Dear colleague,

The spin--orbit energy of a $^5D_3$ level, such as the one in iron, vanishes in first order because a $6j$ symbol has a zero of weight one. Carrying that zero over to the level assumes that the level belongs to a single $LS$ term. I show you here where this assumption enters and how far the level moves when it is dropped. Angular momenta are in units of $\hbar$, with Condon--Shortley phases.

\section*{The zero}

Let the triads $(abc)$, $(aef)$, $(dbf)$, $(dec)$ have integer sums and obey the triangle rule. Racah's formula is
\begin{equation}
\begin{Bmatrix} a&b&c\\ d&e&f \end{Bmatrix}
=\mathcal N\sum_{t=\alpha_{\max}}^{\beta_1}
\frac{(-1)^t\,(t+1)!}{\prod_{i=1}^4 (t-\alpha_i)!\,\prod_{k=1}^3(\beta_k-t)!}.
\label{racah}
\end{equation}
The $\alpha_i$ are the four triad sums. The $\beta_k$ are $a+b+d+e$, $b+c+e+f$ and $a+c+d+f$, ordered so that $\beta_1$ is the smallest. The positive factor $\mathcal N$ is the product over the triads $(pqr)$ of $[(p+q-r)!\,(p-q+r)!\,(q+r-p)!/(p+q+r+1)!]^{1/2}$.

Call $\beta_1-\alpha_{\max}$ the weight. At weight zero the sum has one term and cannot vanish. At weight one it has two terms of opposite sign, and their ratio is $-1$ if and only if
\begin{equation}
\prod_{i=1}^4(\beta_1-\alpha_i)=(\beta_1+1)(\beta_2-\beta_1+1)(\beta_3-\beta_1+1).
\label{zero}
\end{equation}
Both sides equal 8 for $\{2\,2\,2;\frac32\,\frac32\,\frac32\}$ and 45 for $\{5\,5\,3;3\,3\,3\}$.

Your case is $\{J\,L\,S;1\,S\,L\}$ with $|L-S|<J<L+S$. Writing $N=J+L+S$, we have $\alpha=(N,N,2L+1,2S+1)$ and $\beta=(N+1,N+1,2L+2S)$. The weight is one, and \eqref{zero} reads
\begin{equation}
(J+S-L)(J+L-S)=(N+2)(L+S-J).
\end{equation}
The left side minus the right is $4X$, where $X=\frac12[J(J+1)-L(L+1)-S(S+1)]$; I use $X$ both for the operator $\mathbf L\cdot\mathbf S$ and for this eigenvalue. At $L=S=2$, $J=3$ both sides equal 9.

\section*{Where the assumption enters}

I take as the model a single configuration of six equivalent $d$ electrons, with
\begin{equation}
H=H_0+\zeta V,\qquad V=\sum_i\mathbf l_i\cdot\mathbf s_i .
\end{equation}
Here $H_0$ commutes with $\mathbf L$ and $\mathbf S$, its lowest term is $^5D$, and $\zeta>0$ is small compared with the gaps to the other terms. Since $V$ couples an orbital vector and a spin vector to a scalar, it conserves $J$ and $M$, and the Wigner--Eckart theorem gives
\begin{equation}
\langle\gamma'L'S'JM|V|\gamma LSJM\rangle
=(-1)^{L+S'+J}\begin{Bmatrix} J&L&S\\ 1&S'&L' \end{Bmatrix}R .
\label{we}
\end{equation}
The label $\gamma$ separates terms of equal $L$ and $S$, and the reduced element $R$ depends on the two terms but not on $J$. The assumption enters at this point: for a level made of one term we set $L'=L$ and $S'=S$, and \eqref{we} contains the symbol of weight one.

Six electrons are equivalent to four holes, with $V=-U$ and $U=\sum_{i=1}^4\mathbf l_i\cdot\mathbf s_i$. Spin $S=2$ requires a symmetric spin function and hence an antisymmetric orbital function, with four of the five orbitals filled. This forces $L=2$, so the configuration has one quintet. Let $\mathcal P$ project on it. Each $\mathbf s_i$ acts there as $\mathbf S/4$, whence $\mathcal PU\mathcal P=X/4$.

The first-order shifts are therefore $-\zeta X/4$, with $X=-6,-5,-3,0,4$ for $J=0,\dots,4$. Weighted with $2J+1$ they sum to zero. What you can measure is thus the offset of the $J=3$ level from the centre of gravity,
\begin{equation}
\delta=E_3-\bar E,\qquad \bar E=\frac1{25}\sum_{J=0}^4(2J+1)E_J ,
\end{equation}
and the single-term assumption predicts $\delta=0$.

\section*{Dropping the assumption}

By the triangle rules in \eqref{we}, $V$ connects the quintet to the triplets with $L'=1,2,3$, that is $^3P$, $^3D$ and $^3F$. For $\{J\,2\,2;1\,1\,L'\}$ we have $\alpha=(J+4,\,J+L'+1,\,L'+3,\,4)$ and $\beta=(J+4,\,J+L'+3,\,L'+5)$. The weight is now zero, so no cancellation is possible. Collecting the $J$-dependent factorials of $\mathcal N$ and of the single term $t=J+4$ in \eqref{racah} gives
\begin{equation}
\begin{Bmatrix} J&2&2\\ 1&1&L' \end{Bmatrix}^2\propto
\frac{(J+5)!\,(4-J)!\,(J+L'-1)!}{(J+L'+2)!\,(J+1-L')!\,(L'+1-J)!}.
\end{equation}
With $x=J(J+1)$ this is $(20-x)(12-x)$, $x(20-x)$ and $x(x-2)$ for $L'=1,2,3$. Each polynomial vanishes at those $J$ from 0 to 4 that the triangle rule excludes.

Let $w_{L'}(J)$ be the square of \eqref{we}, summed over the triplets of given $L'$. It is a constant times the corresponding polynomial, and closure fixes the three constants through
\begin{equation}
W=w_P+w_D+w_F=\mathcal PU^2\mathcal P-(\mathcal PU\mathcal P)^2 .
\end{equation}

For a $d$ orbital $(\mathbf l\cdot\mathbf s)^2=\frac32-\frac12\mathbf l\cdot\mathbf s$, so the one-particle part of $U^2$ contributes $6-X/8$. For the pairs, let $\mu,\nu$ be Cartesian indices and $[\ ,\ ]_+$ the anticommutator. Within the quintet,
\begin{equation}
s_i^\mu s_j^\nu\to\frac1{12}\Bigl(\tfrac12[S^\mu,S^\nu]_+-\delta^{\mu\nu}\Bigr)\quad(i\ne j),\qquad
\sum_{i\ne j}l_i^\mu l_j^\nu\to[L^\mu,L^\nu]_+-10\,\delta^{\mu\nu}.
\end{equation}
The first relation holds because the twelve ordered pairs contribute equally in a symmetric spin state. The second follows by subtracting $\frac12\sum_i[l_i^\mu,l_i^\nu]_+$ from $\frac12[L^\mu,L^\nu]_+$. The subtracted sum is the value $10\,\delta^{\mu\nu}$ of all five orbitals less the value $\frac12[L^\mu,L^\nu]_+$ of the missing one.

Contracting the two tensors with the help of $\sum_{\mu\nu}[L^\mu,L^\nu]_+[S^\mu,S^\nu]_+=4X^2+2X$ gives the pair contribution $(2X^2+X-42)/12$. We add the one-particle part and subtract $X^2/16$:
\begin{equation}
W=\frac52-\frac{X}{24}+\frac{5X^2}{48}.
\label{W}
\end{equation}
At $J=0$ the whole strength $W=13/2$ belongs to $^3P$, and at $J=4$ the whole strength $W=4$ belongs to $^3F$. At $J=3$ this leaves $5/2-4/3=7/6$ for $^3D$. Hence
\begin{equation}
w_P=\frac{13\,(20-x)(12-x)}{480},\qquad
w_D=\frac{7\,x(20-x)}{576},\qquad
w_F=\frac{x(x-2)}{90}.
\end{equation}
These also reproduce \eqref{W} at $J=1$ and $J=2$, which were not used to fix them.

The quintet supplies one state for each $J$ and $M$, so nondegenerate perturbation theory applies. Through second order, measured from the unperturbed term,
\begin{equation}
E_J=-\frac{\zeta X}{4}-\zeta^2\left(\frac{w_P}{\Delta_P}+\frac{w_D}{\Delta_D}+\frac{w_F}{\Delta_F}\right).
\label{levels}
\end{equation}
Here $1/\Delta_{L'}$ is the mean inverse gap to the triplets of that $L'$, weighted with $R^2$, and is independent of $J$. The averages of $w_P,w_D,w_F$ with weights $(2J+1)/25$ are $13/10$, $7/12$ and $28/15$, while their values at $J=3$ are $0$, $7/6$ and $4/3$. The first correction to $\delta=0$ is therefore
\begin{equation}
\delta=\zeta^2\left(\frac{13}{10\,\Delta_P}-\frac{7}{12\,\Delta_D}+\frac{8}{15\,\Delta_F}\right).
\label{offset}
\end{equation}
For equal gaps $\Delta$ it reduces to $5\zeta^2/(4\Delta)$. The $^3P$ terms have no $J=3$ level, and they contribute by lowering the centre of gravity.

\section*{The size of the correction}

I assume $\zeta=50$ meV and place all triplets of a given $L'$ at one energy, with assumed gaps $\Delta_P=2.5$ eV, $\Delta_D=3.5$ eV and $\Delta_F=3.0$ eV. The resulting numbers belong to this model and are not values for iron. Equation \eqref{levels} gives, in meV:

\begin{center}
\begin{tabular}{crrr}
$J$ & first order & second order & $E_J-\bar E$\\
\hline
4 & $-50.00$ & $-3.33$ & $-50.06$\\
3 & $0$ & $-1.94$ & $1.33$\\
2 & $37.50$ & $-3.23$ & $37.55$\\
1 & $62.50$ & $-5.19$ & $60.58$\\
0 & $75.00$ & $-6.50$ & $71.77$
\end{tabular}
\end{center}

The centre of gravity falls by 3.27 meV and the $J=3$ level falls by less, leaving $\delta=1.33$ meV, or $10.7$ cm$^{-1}$. This is 2.7\% of the first-order interval between $J=4$ and $J=3$, which equals $\zeta$.

Against the single-term prediction $\delta=0$, the offset \eqref{offset} grows as $\zeta^2$; I plot it with its three contributions at the fixed gaps $\Delta_P=2.5$ eV, $\Delta_D=3.5$ eV and $\Delta_F=3.0$ eV. With these gaps the $^3D$ and $^3F$ contributions nearly cancel, being $-0.42$ and $0.44$ meV at $\zeta=50$ meV. The total therefore lies close to the $^3P$ curve, which comes entirely from the lowering of the centre of gravity.

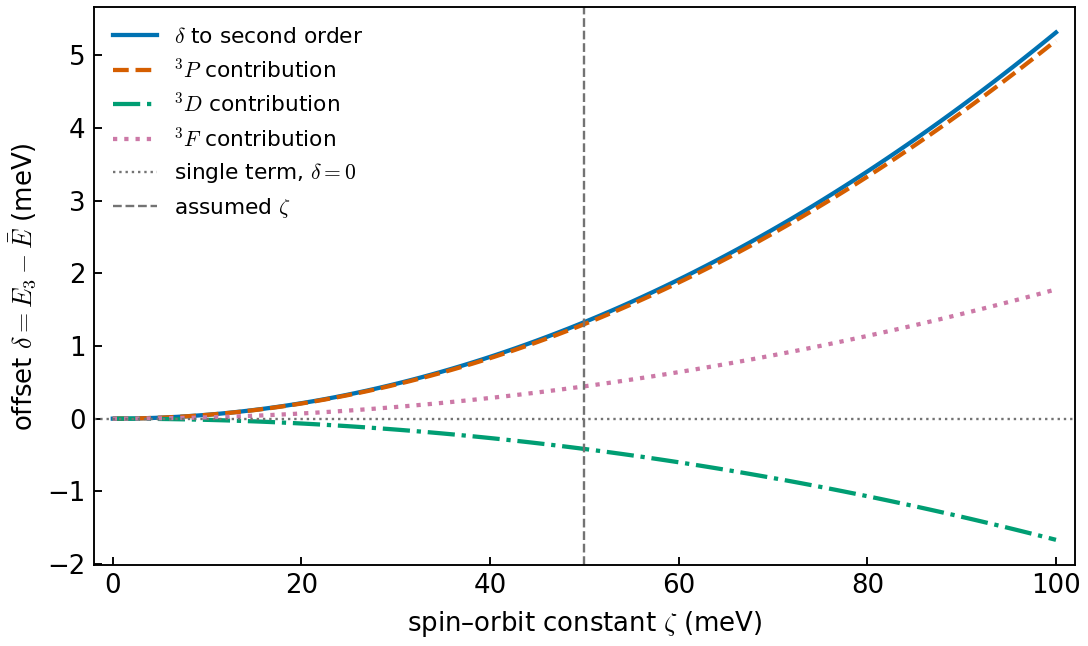

The perturbed $J=3$ state contains each kind of triplet with probability $\zeta^2w_{L'}/\Delta_{L'}^2$, together 0.061\%. The operator $\mathbf L\cdot\mathbf S$ is diagonal in the coupled basis, with eigenvalue $0$ in $^5D_3$, $2$ in $^3D_3$ and $-1$ in $^3F_3$. To second order its zero is thus replaced by
\begin{equation}
\langle\mathbf L\cdot\mathbf S\rangle=\zeta^2\left(\frac{7}{3\Delta_D^2}-\frac{4}{3\Delta_F^2}\right)=0.000106.
\end{equation}

When you fit the five levels, changing the coefficient of $X$ moves neither $E_3$ nor $\bar E$. No adjustment of the first-order coupling constant can therefore absorb $\delta$, and within the model your measured offset gives the second-order combination \eqref{offset} directly.